# Two transit nodes for space-charge-limited plasma anodisation

I want the smallest set of transit nodes that reproduces both the thickness and the voltage integral behind the fourth-power growth law of an oxide fed by oxygen ions. One node fails and two suffice. The worked case starts from a 5 nm oxide at 10 V.

## Premises and signs

I measure $x$ from the ion-supplied oxide surface ($x=0$) to the silicon interface ($x=X$). The silicon is the positive electrode, so negative oxygen ions drift towards $+x$. I use positive magnitudes throughout: $q$ for the ion charge, $\rho$ for the mobile charge density, $J$ for the current density and $E$ for the field that drives the ions. The premises are:

- The problem is one-dimensional, with uniform permittivity $\varepsilon$ and constant mobility $\mu$.
- One ion species carries all the current and is the sole charge in the oxide. There are no traps, and diffusion is left out.
- Supply is ample, which I express as $E(0)=0$ with $J>0$.
- The oxide voltage $V$ is constant.
- Each arriving ion forms an oxide volume $W$ at the silicon interface.
- $X$ is held fixed while I solve for the current. The growth during one transit must then be small compared with $X$, and I check this below.

Poisson's equation and the drift law are

$$\frac{dE}{dx}=\frac{\rho}{\varepsilon},\qquad J=\rho\mu E .$$

## What an ion sees during its transit

Let $\theta$ be the time since an ion entered. Its speed is $\mu E$, so the field at its position changes at the rate

$$\frac{dE}{d\theta}=\mu E\,\frac{dE}{dx}=\frac{\mu E\rho}{\varepsilon}=\frac{J}{\varepsilon}.$$

The field seen by the ion therefore rises linearly from zero. With transit time $\tau$, exit field $E_X=J\tau/\varepsilon$ and $s=\theta/\tau$, I have $E=sE_X$. Thickness and voltage become two integrals over the transit:

$$X=\int_0^\tau \mu E\,d\theta=\mu\tau E_X\int_0^1 s\,ds,$$

$$V=\int_0^X E\,dx=\int_0^\tau \mu E^2\,d\theta=\mu\tau E_X^2\int_0^1 s^2\,ds .$$

So the current needs two numbers from the transit: the mean of $s$, which is $1/2$, and the mean of $s^2$, which is $1/3$.

## The two-node model

I replace the continuous transit by two nodes with fields $aE_X$ and $bE_X$. Each has dwell time $\tau/2$. Injection is steady, so equal dwell times hold equal numbers of ions, and each node carries half of the mobile charge.

The nodes must reproduce both means:

$$\frac{a+b}{2}=\frac12,\qquad \frac{a^2+b^2}{2}=\frac13 .$$

From $(a+b)^2=1$ and $a^2+b^2=2/3$ I get $ab=1/6$. Hence $a$ and $b$ are the roots of $s^2-s+1/6=0$:

$$a=\frac12\left(1-\frac1{\sqrt3}\right),\qquad b=\frac12\left(1+\frac1{\sqrt3}\right).$$

Numerically, $a$ = 0.211 and $b$ = 0.789. The model equations are now finite sums:

$$X=\frac{\mu\tau}{2}(a+b)E_X=\frac{\mu\tau E_X}{2},$$

$$V=\frac{\mu\tau}{2}(a^2+b^2)E_X^2=\frac{\mu\tau E_X^2}{3}.$$

Dividing the second by the first gives $V/X=2E_X/3$, so

$$E_X=\frac{3}{2}\,\frac{V}{X},\qquad \tau=\frac{2X}{\mu E_X}=\frac{4}{3}\,\frac{X^2}{\mu V}.$$

The current density follows from $J=\varepsilon E_X/\tau$:

$$J=\varepsilon\left(\frac{3}{2}\,\frac{V}{X}\right)\left(\frac{3}{4}\,\frac{\mu V}{X^2}\right)=\frac98\,\frac{\varepsilon\mu V^2}{X^3}.$$

## From current to growth

The ion flux into the silicon interface is $J/q$ per unit area, and each ion adds a volume $W$. Therefore

$$\frac{dX}{dt}=\frac{WJ}{q}=\frac98\,\frac{W\varepsilon\mu V^2}{qX^3}.$$

I multiply by $4X^3$ and integrate from $X_0$ at $t=0$:

$$\boxed{X^4=X_0^4+\frac92\,\frac{W\varepsilon\mu V^2}{q}\,t}$$

The factor is $4\times 9/8=9/2$. The initial oxide enters through one time scale,

$$t_0=\frac{2qX_0^4}{9W\varepsilon\mu V^2},\qquad X=X_0\left(1+\frac{t}{t_0}\right)^{1/4}.$$

At $t=t_0$ the thickness has grown by the factor $2^{1/4}$. The logarithmic slope is

$$\frac{d\ln X}{d\ln t}=\frac14\,\frac{t}{t+t_0},$$

which rises from zero towards $1/4$ as the memory of $X_0$ fades.

## Why one node fails

For any set of nodes, call the mean of $s$ $m_1$ and the mean of $s^2$ $m_2$. The same elimination gives

$$E_X=\frac{m_1V}{m_2X},\qquad \tau=\frac{m_2X^2}{m_1^2\mu V},\qquad J=\frac{m_1^3}{m_2^2}\,\frac{\varepsilon\mu V^2}{X^3}.$$

A single node has no spread, so $m_2=m_1^2$. Matching the thickness integral fixes $m_1=1/2$, and then $m_2=1/4$ instead of $1/3$. The prefactor becomes $2$ instead of $9/8$, and the growth law acquires the coefficient $8$ instead of $9/2$.

The missing quantity is the variance of the field along the transit, $m_2-m_1^2=1/12$ in units of $E_X^2$. Two equally weighted nodes at distance $1/(2\sqrt3)$ on either side of $1/2$ supply that variance. Two is thus the smallest number of nodes that satisfies both integrals.

## Numbers for the model oxide

I take a model oxide on silicon with these parameters, all assumed:

- relative permittivity 4
- ion mobility 10⁻¹³ cm²/(V s)
- oxide volume per ion 0.02 nm³
- ion charge number 1

The numbers below belong to this model. At the initial thickness the two-node solution gives:

| Quantity | Value |
|---|---:|
| Exit field $E_X$ | 3 V/nm |
| Field at first node $aE_X$ | 0.634 V/nm |
| Field at second node $bE_X$ | 2.37 V/nm |
| Transit time $\tau$ | 0.333 s |
| Current density $J$ | 3.19 × 10⁻⁵ A/cm² |
| Initial growth rate | 0.0398 nm/s |
| Time scale $t_0$ | 31.4 s |

The growth during one transit tests the fixed-thickness premise. The mobile ions number $\varepsilon E_X/q$ per unit area, and they all arrive within one transit time. They add the thickness $\delta X=W\varepsilon E_X/q$, so

$$\frac{\delta X}{X}=\frac{3W\varepsilon V}{2qX^2}.$$

At the start this ratio is 0.265 %. It falls as $X^{-2}$ during growth, so the starting value is the largest one of the run. The mobility cancels from the ratio: a faster ion shortens the transit and speeds up the growth by the same factor.

## Comparison with the general statement

For the comparison I solve the continuous oxide in space, without transit nodes. Eliminating $\rho$ from the two starting equations gives

$$E\frac{dE}{dx}=\frac{J}{\varepsilon\mu},\qquad E(x)=\sqrt{\frac{2Jx}{\varepsilon\mu}}.$$

The voltage is the integral of this profile:

$$V=\frac23\sqrt{\frac{2J}{\varepsilon\mu}}\,X^{3/2}.$$

Squaring and solving for $J$ gives

$$V^2=\frac{8JX^3}{9\varepsilon\mu},\qquad J=\frac98\,\frac{\varepsilon\mu V^2}{X^3}.$$

This is the Mott–Gurney law, and it equals the two-node current at every $X$. The growth equations and their solutions therefore coincide too. The thicknesses are:

| Time (s) | Continuous oxide (nm) | Two nodes (nm) | One node (nm) |
|---:|---:|---:|---:|
| 60 | 6.530 | 6.530 | 7.240 |
| 600 | 10.59 | 10.59 | 12.16 |
| 3600 | 16.39 | 16.39 | 18.91 |

The model oxide reaches 10 nm after 471 s. The one-node model needs $9/16$ of that time, 265 s, because its rate is too high by the factor $16/9$ at every thickness. At long times its thickness exceeds the correct one by the factor $(16/9)^{1/4}$, which is 1.15.

The plot below shows the thickness against time for the model oxide, which starts at 5 nm and is held at 10 V with the parameters listed above. The continuous oxide and the two-node model share one curve. The one-node curve separates from it as soon as growth begins and crosses the 10 nm line earlier.

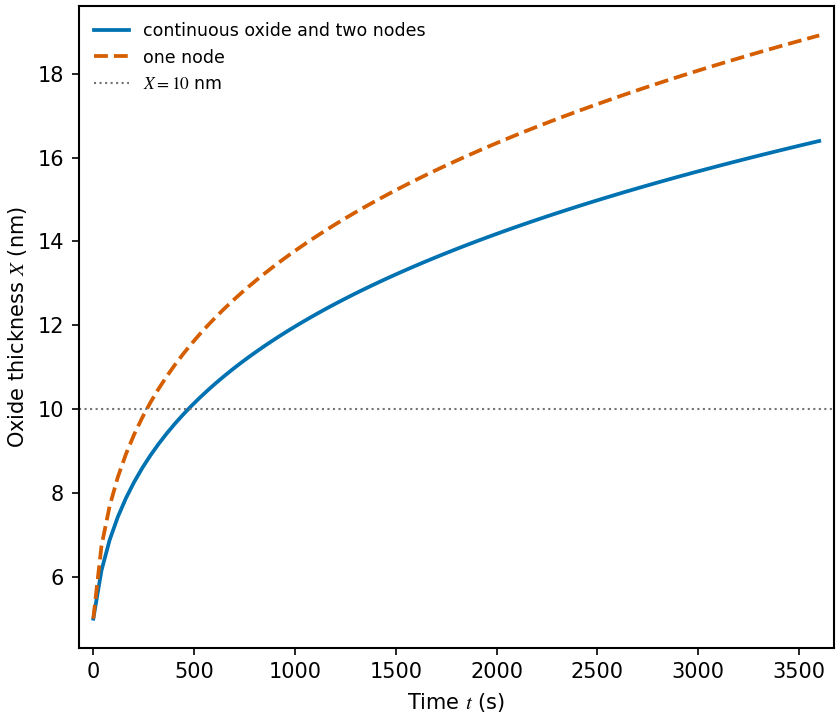

## The same two nodes as charge sheets

The nodes were chosen in transit time, so I also test them against electrostatics in space. Integrating $dx=\mu E\,d\theta$ with $E=sE_X$ places an ion at $x=s^2X$. I put one sheet at $a^2X$ and one at $b^2X$, each with charge $\varepsilon E_X/2$ per unit area. In the initial oxide they lie at 0.223 nm and 3.11 nm.

The field is zero before the first sheet, $E_X/2$ between the sheets and $E_X$ after the second. Each sheet contributes its field step times the distance that remains to the silicon:

$$V=\frac{E_X}{2}\left[(X-a^2X)+(X-b^2X)\right]=E_XX\left(1-\frac{a^2+b^2}{2}\right)=\frac23E_XX .$$

This is the voltage relation of the continuous oxide.

The current can be checked as well. The field acting on a thin sheet is the mean of the fields on its two sides, here $E_X/4$ and $3E_X/4$. The conduction current averaged over the thickness is

$$\bar J=\frac1X\,\frac{\varepsilon E_X}{2}\,\mu\left(\frac{E_X}{4}+\frac{3E_X}{4}\right)=\frac{\varepsilon\mu E_X^2}{2X}.$$

With $E_X=\frac{3}{2}\,\frac{V}{X}$ this is again $\tfrac98\varepsilon\mu V^2/X^3$. The sheet fields $E_X/4$ and $3E_X/4$ differ from the node fields $aE_X$ and $bE_X$, but both pairs add up to $E_X$, and the averaged current depends on that sum alone.

Under the stated premises, two nodes carry the full content of the growth law: their mean field fixes the thickness, their mean square field fixes the voltage, and together they give the coefficient $9/2$.